# Kaplyanskii splitting of non-cubic centres under uniaxial stress

**1. What is being assumed.** A crystal of point group $O_h$, with cube axes $x,y,z$, holds dilute, non-interacting centres of lower point group $G$. The results hold under four premises.

- (a) The zero-phonon line joins two nondegenerate states of electrons and nuclei, $|\alpha\rangle$ below and $|\beta\rangle$ above. There is no magnetic field.
- (b) The stress is homogeneous, and its matrix elements are small compared with the spacings to other levels. Energies are kept to first order in it, transition dipoles to zeroth order.
- (c) All orientations of the centre are equally populated and stay so under stress.
- (d) The transition is electric-dipole allowed. It is observed in optically thin absorption, or in emission with all orientations equally excited.

Compression counts as positive, so $s_{ij}$ is the negative of the tensile stress tensor. A pressure $P$ along the unit vector $\mathbf n$ gives $s_{ij}=Pn_in_j$. A positive shift is towards higher photon energy.

**2. At "the shift is linear in the stress".** To first order the Hamiltonian of one centre is $H(s)=H_0+\sum_{ij}V_{ij}s_{ij}$, with Hermitian $V_{ij}$. Since $s$ is symmetric, we may choose $V_{ij}=V_{ji}$. Nondegenerate perturbation theory shifts each level by its expectation value, so the line moves by

$$\Delta E=\sum_{ij}A_{ij}s_{ij}=P\,\mathbf n^{\mathsf T}A\,\mathbf n,\qquad A_{ij}=\langle\beta|V_{ij}|\beta\rangle-\langle\alpha|V_{ij}|\alpha\rangle. \tag{1}$$

The tensor $A$ is real and symmetric. One centre still gives one line. Any splitting must therefore come from centres of different orientation shifting by different amounts.

**3. At "by symmetry".** An operation $R$ of $G$ leaves the centre unchanged and turns $s$ into $RsR^{\mathsf T}$. The Hamiltonians $H(s)$ and $H(RsR^{\mathsf T})$ are then unitarily equivalent and have the same levels. Equation (1) gives $\operatorname{tr}(As)=\operatorname{tr}(R^{\mathsf T}AR\,s)$ for every symmetric $s$, hence

$$R^{\mathsf T}AR=A. \tag{2}$$

An operation $Q$ of $O_h$ outside $G$ produces another orientation; an accompanying translation has no effect on a homogeneous stress. Turning centre and stress together changes no energy, so the new orientation has the tensor $QAQ^{\mathsf T}$ and the shift

$$\Delta E_Q=P\,(Q^{\mathsf T}\mathbf n)^{\mathsf T}A\,(Q^{\mathsf T}\mathbf n). \tag{3}$$

Inversion, $Q=-\mathbb 1$, leaves this unchanged. Orientations related by inversion therefore stay in the same component.

**4. At "a trigonal centre has two parameters".** The threefold rotation about $[111]$ permutes $x,y,z$ cyclically. By (2) the three diagonal elements of $A$ share one value, $A_1$, and the off-diagonal elements share another, $A_2$:

$$\Delta E=A_1(s_{xx}+s_{yy}+s_{zz})+2A_2(s_{yz}+s_{zx}+s_{xy}). \tag{4}$$

The factor 2 arises because each off-diagonal pair occurs twice in (1). With the unit axis $\mathbf u=(1,1,1)/\sqrt3$, every element of $3\mathbf u\mathbf u^{\mathsf T}$ is 1, so

$$A=A_1\mathbb 1+A_2(3\mathbf u\mathbf u^{\mathsf T}-\mathbb 1).$$

Every operation of a trigonal group sends $\mathbf u$ to $\pm\mathbf u$ and preserves this form, so no further condition arises. The operations of $O_h$ carry the axis into the four body diagonals,

$$\sqrt3\,\mathbf u_k=(1,1,1),\ (1,-1,-1),\ (-1,1,-1),\ (-1,-1,1),\qquad k=1,\dots,4,$$

each holding a quarter of the centres. Their shifts are

$$\Delta E_k=P\left\{A_1+A_2\left[3(\mathbf u_k\cdot\mathbf n)^2-1\right]\right\}. \tag{5}$$

**5. At the three stress directions.** It remains to evaluate the squared cosines in (5).

- Along $[001]$, all four equal $1/3$. The line shifts by $PA_1$ without splitting.
- Along $[111]$, axis 1 gives $1$ and the other three give $1/9$. The shifts are $P(A_1+2A_2)$ and $P(A_1-\tfrac23A_2)$.
- Along $[110]$, axes 1 and 4 give $2/3$, and axes 2 and 3 give $0$. The shifts are $P(A_1+A_2)$ and $P(A_1-A_2)$.

The two splittings are $\tfrac83P|A_2|$ and $2P|A_2|$. At equal pressure their ratio is $4/3$ for any nonzero $A_2$.

**6. At "take a π dipole".** A π dipole is one directed along the axis of the centre, and here that direction follows from premise (a). By Kramers' theorem a nondegenerate state has an even number of particles of half-integer spin, electrons and nuclei counted together, so the operator $U$ of the threefold rotation obeys $U^3=1$. The state is an eigenstate of $U$, with eigenvalue $\lambda$ and $\lambda^3=1$. Time reversal commutes with $U$, maps the state onto itself and conjugates $\lambda$. Thus $\lambda$ is real, and $\lambda=1$.

For the dipole operator $\mathbf D$, which transforms as a vector, it follows that

$$\mathbf d=\langle\beta|\mathbf D|\alpha\rangle=\langle\beta|U^\dagger\mathbf DU|\alpha\rangle=R\,\mathbf d .$$

A vector unchanged by a threefold rotation lies along its axis. For light with its electric field along the real unit vector $\mathbf e$, the golden rule then gives orientation $k$ the relative intensity

$$I_k=(\mathbf u_k\cdot\mathbf e)^2. \tag{6}$$

**7. At "the intensities are 3:1".** The off-diagonal elements cancel in the sum over the four axes, leaving

$$\sum_k\mathbf u_k\mathbf u_k^{\mathsf T}=\tfrac43\,\mathbb 1. \tag{7}$$

The total intensity is therefore $4/3$ in every polarisation.

Take stress along $[111]$. For $\mathbf e\parallel\mathbf n$, axis 1 contributes $1$, and the other three together contribute $3\times\tfrac19=\tfrac13$. The populations stand as 1:3, but the intensities as 3:1. For any $\mathbf e\perp\mathbf n$, axis 1 contributes nothing, and by (7) the other component takes the whole $4/3$. Applying (6) to the other directions completes the pattern.

| Stress | Axes $k$ | $\Delta E/P$ | $\mathbf e\parallel\mathbf n$ | $\mathbf e\perp\mathbf n$ |
|---|---|---|---|---|
| $[001]$ | 1, 2, 3, 4 | $A_1$ | 4/3 | 4/3 |
| $[111]$ | 1 | $A_1+2A_2$ | 1 | 0 |
| $[111]$ | 2, 3, 4 | $A_1-\tfrac23A_2$ | 1/3 | 4/3 |
| $[110]$ | 1, 4 | $A_1+A_2$ | 4/3 | 2/3; 0 |
| $[110]$ | 2, 3 | $A_1-A_2$ | 0 | 2/3; 4/3 |

The paired entries refer to $\mathbf e\parallel[001]$ and $\mathbf e\parallel[1\bar10]$, in that order. The table also fixes the sign of $A_2$. Under $[111]$ compression, the component absent in perpendicular polarisation lies above its partner if $A_2>0$ and below it if $A_2<0$.

**8. At "the centre of gravity".** There are two different means. By (7) the average of $(\mathbf u_k\cdot\mathbf n)^2$ is $1/3$, so the population-weighted mean of (5) is $PA_1$ for every stress direction.

For the intensity-weighted mean, let $\eta_i=\pm1$ be the components of $\sqrt3\,\mathbf u_k$. Then

$$\Delta E_k=P\Big(A_1+2A_2\sum_{i<j}\eta_i\eta_jn_in_j\Big),\qquad I_k=\tfrac13\Big(1+2\sum_{i<j}\eta_i\eta_je_ie_j\Big).$$

Over the four axes, each pair $\eta_i\eta_j$ sums to zero and its square sums to 4. The product of two different pairs equals the third pair and also sums to zero. Hence

$$\frac{\sum_kI_k\,\Delta E_k}{\sum_kI_k}=P\Big(A_1+4A_2\sum_{i<j}n_in_je_ie_j\Big). \tag{8}$$

For $\mathbf e\parallel\mathbf n\parallel[111]$ this is $P(A_1+\tfrac43A_2)$.

**9. At the component counts for other symmetries.** Equation (3) lets us keep one centre fixed and move the stress through its family: three $\langle001\rangle$, four $\langle111\rangle$ or six $\langle110\rangle$ axes. The operations that send the stress axis to a chosen member form a coset of the subgroup fixing that axis, so each member is reached equally often. By (c), the fraction of centres in a component equals the fraction of axes that give its shift.

A *monoclinic I* centre has the mirror plane $(110)$, which maps $(x,y,z)$ to $(-y,-x,z)$, or the twofold axis $[110]$, which acts identically in (2). This requires $A_{xx}=A_{yy}$ and $A_{zx}=-A_{yz}$. Writing $a_1=A_{zz}$, $a_2=A_{xx}$, $a_3=A_{xy}$ and $a_4=A_{yz}$, we obtain

$$\Delta E/P=a_1n_z^2+a_2(n_x^2+n_y^2)+2a_3n_xn_y+2a_4n_z(n_y-n_x). \tag{9}$$

| Stress axes | $\Delta E/P$ | Fraction of centres |
|---|---|---|
| $[001]$ | $a_1$ | 1/3 |
| $[100]$, $[010]$ | $a_2$ | 2/3 |
| $[111]$, $[11\bar1]$ | $(a_1+2a_2+2a_3)/3$ | 1/2 |
| $[\bar111]$ | $(a_1+2a_2-2a_3+4a_4)/3$ | 1/4 |
| $[1\bar11]$ | $(a_1+2a_2-2a_3-4a_4)/3$ | 1/4 |
| $[110]$ | $a_2+a_3$ | 1/6 |
| $[1\bar10]$ | $a_2-a_3$ | 1/6 |
| $[011]$, $[\bar101]$ | $(a_1+a_2)/2+a_4$ | 1/3 |
| $[0\bar11]$, $[101]$ | $(a_1+a_2)/2-a_4$ | 1/3 |

A *rhombic I* centre has in addition the mirror plane $(1\bar10)$, or the twofold axis normal to it. The mirror exchanges $x$ and $y$, so $A_{zx}=A_{yz}$ and therefore $a_4=0$. One pair of $\langle111\rangle$ rows merges, and so does one pair of $\langle110\rangle$ rows.

A *tetragonal* centre is invariant under $(x,y,z)\to(-y,x,z)$, with or without inversion. This requires $A_{xx}=A_{yy}$ and removes all off-diagonal elements, so (9) applies with $a_3=a_4=0$. All $\langle111\rangle$ rows now merge, and the $\langle110\rangle$ shifts reduce to $a_2$ and $(a_1+a_2)/2$.

Barring accidental equalities among the shifts, the numbers of components are as follows.

| Centre | $\langle001\rangle$ | $\langle111\rangle$ | $\langle110\rangle$ |
|---|---|---|---|
| Trigonal | 1 | 2 | 2 |
| Tetragonal | 2 | 1 | 2 |
| Rhombic I | 2 | 2 | 3 |
| Monoclinic I | 2 | 3 | 4 |

The four triples differ, so the counts distinguish these four classes from one another.

**10. In numbers: a model of the W line in silicon.** Take the line as given, trigonal and at 1018 meV, and apply premises (a)–(d). The argument of notes 3 and 4 holds equally for the tensor strain $\varepsilon$ of the host, counted positive in extension:

$$\Delta E=B_1\operatorname{tr}\varepsilon+2B_2(\varepsilon_{yz}+\varepsilon_{zx}+\varepsilon_{xy}).$$

Hooke's law for a cubic crystal gives $\operatorname{tr}s=-(C_{11}+2C_{12})\operatorname{tr}\varepsilon$ and $s_{ij}=-2C_{44}\varepsilon_{ij}$ for $i\ne j$. Comparison with (4) yields

$$A_1=-\frac{B_1}{C_{11}+2C_{12}},\qquad A_2=-\frac{B_2}{2C_{44}}. \tag{10}$$

The compiled values for silicon (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. We assume $B_1$ = −0.5 eV and $B_2$ = 1 eV, so the shifts below belong to the model. Equation (10) gives $A_1$ = 1.70 meV/GPa and $A_2$ = −6.29 meV/GPa. A compression of 200 MPa produces these components.

| Stress | Axes $k$ | Shift (meV) | Line position (meV) |
|---|---|---|---|
| $[001]$ | 1, 2, 3, 4 | 0.34 | 1018.34 |
| $[111]$ | 1 | -2.17 | 1015.83 |
| $[111]$ | 2, 3, 4 | 1.18 | 1019.18 |
| $[110]$ | 1, 4 | -0.92 | 1017.08 |
| $[110]$ | 2, 3 | 1.60 | 1019.60 |

The splittings are 3.35 meV along $[111]$ and 2.52 meV along $[110]$. Because $A_2<0$, the lower $[111]$ component is three times as strong as the upper one in parallel polarisation and is absent in perpendicular polarisation. By (8), the centroid in parallel polarisation shifts by −1.34 meV, opposite in sign to the population-weighted mean of 0.341 meV.

The single line at $[001]$ fans out into three branches when the shifts (5) of the model are plotted at $P$ = 200 MPa against the angle $\theta$ by which the stress is turned towards $[110]$ in the $(1\bar10)$ plane. At $\theta$ = 54.7°, the $[111]$ direction, axis 4 crosses axes 2 and 3 while axis 1 reaches its lowest energy. At $[110]$ axis 4 meets axis 1 instead, so each of these two directions leaves only two components.

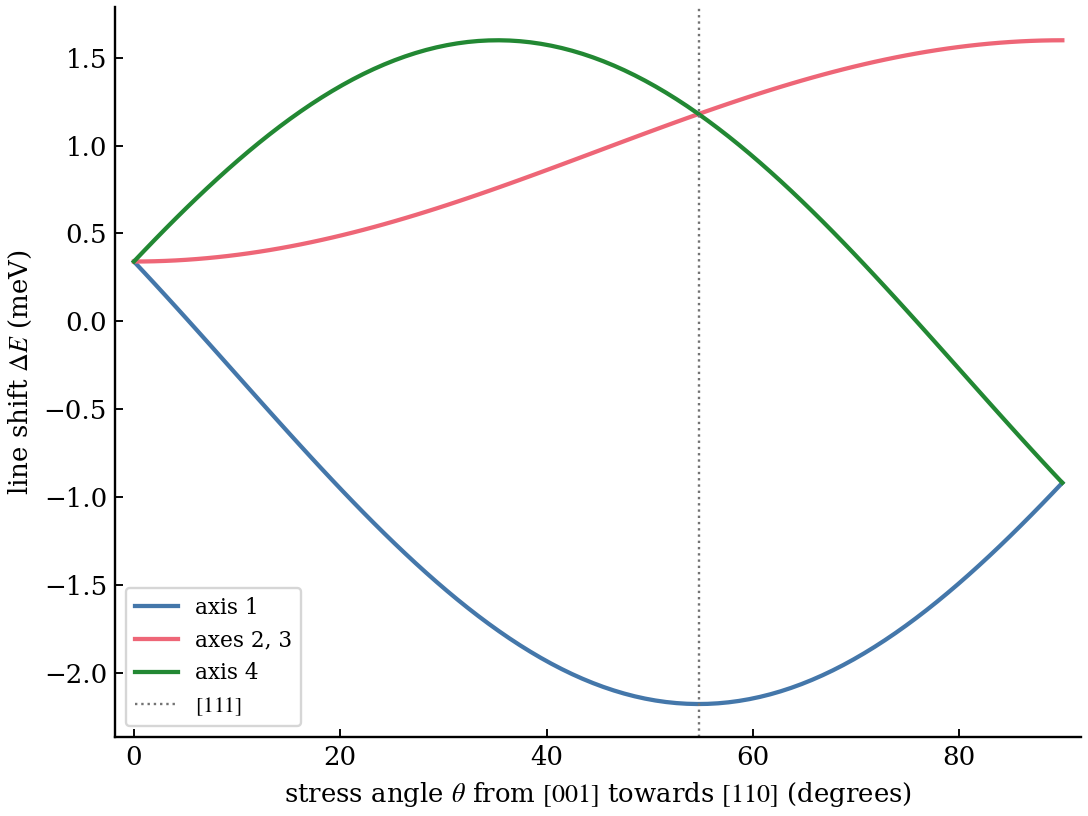

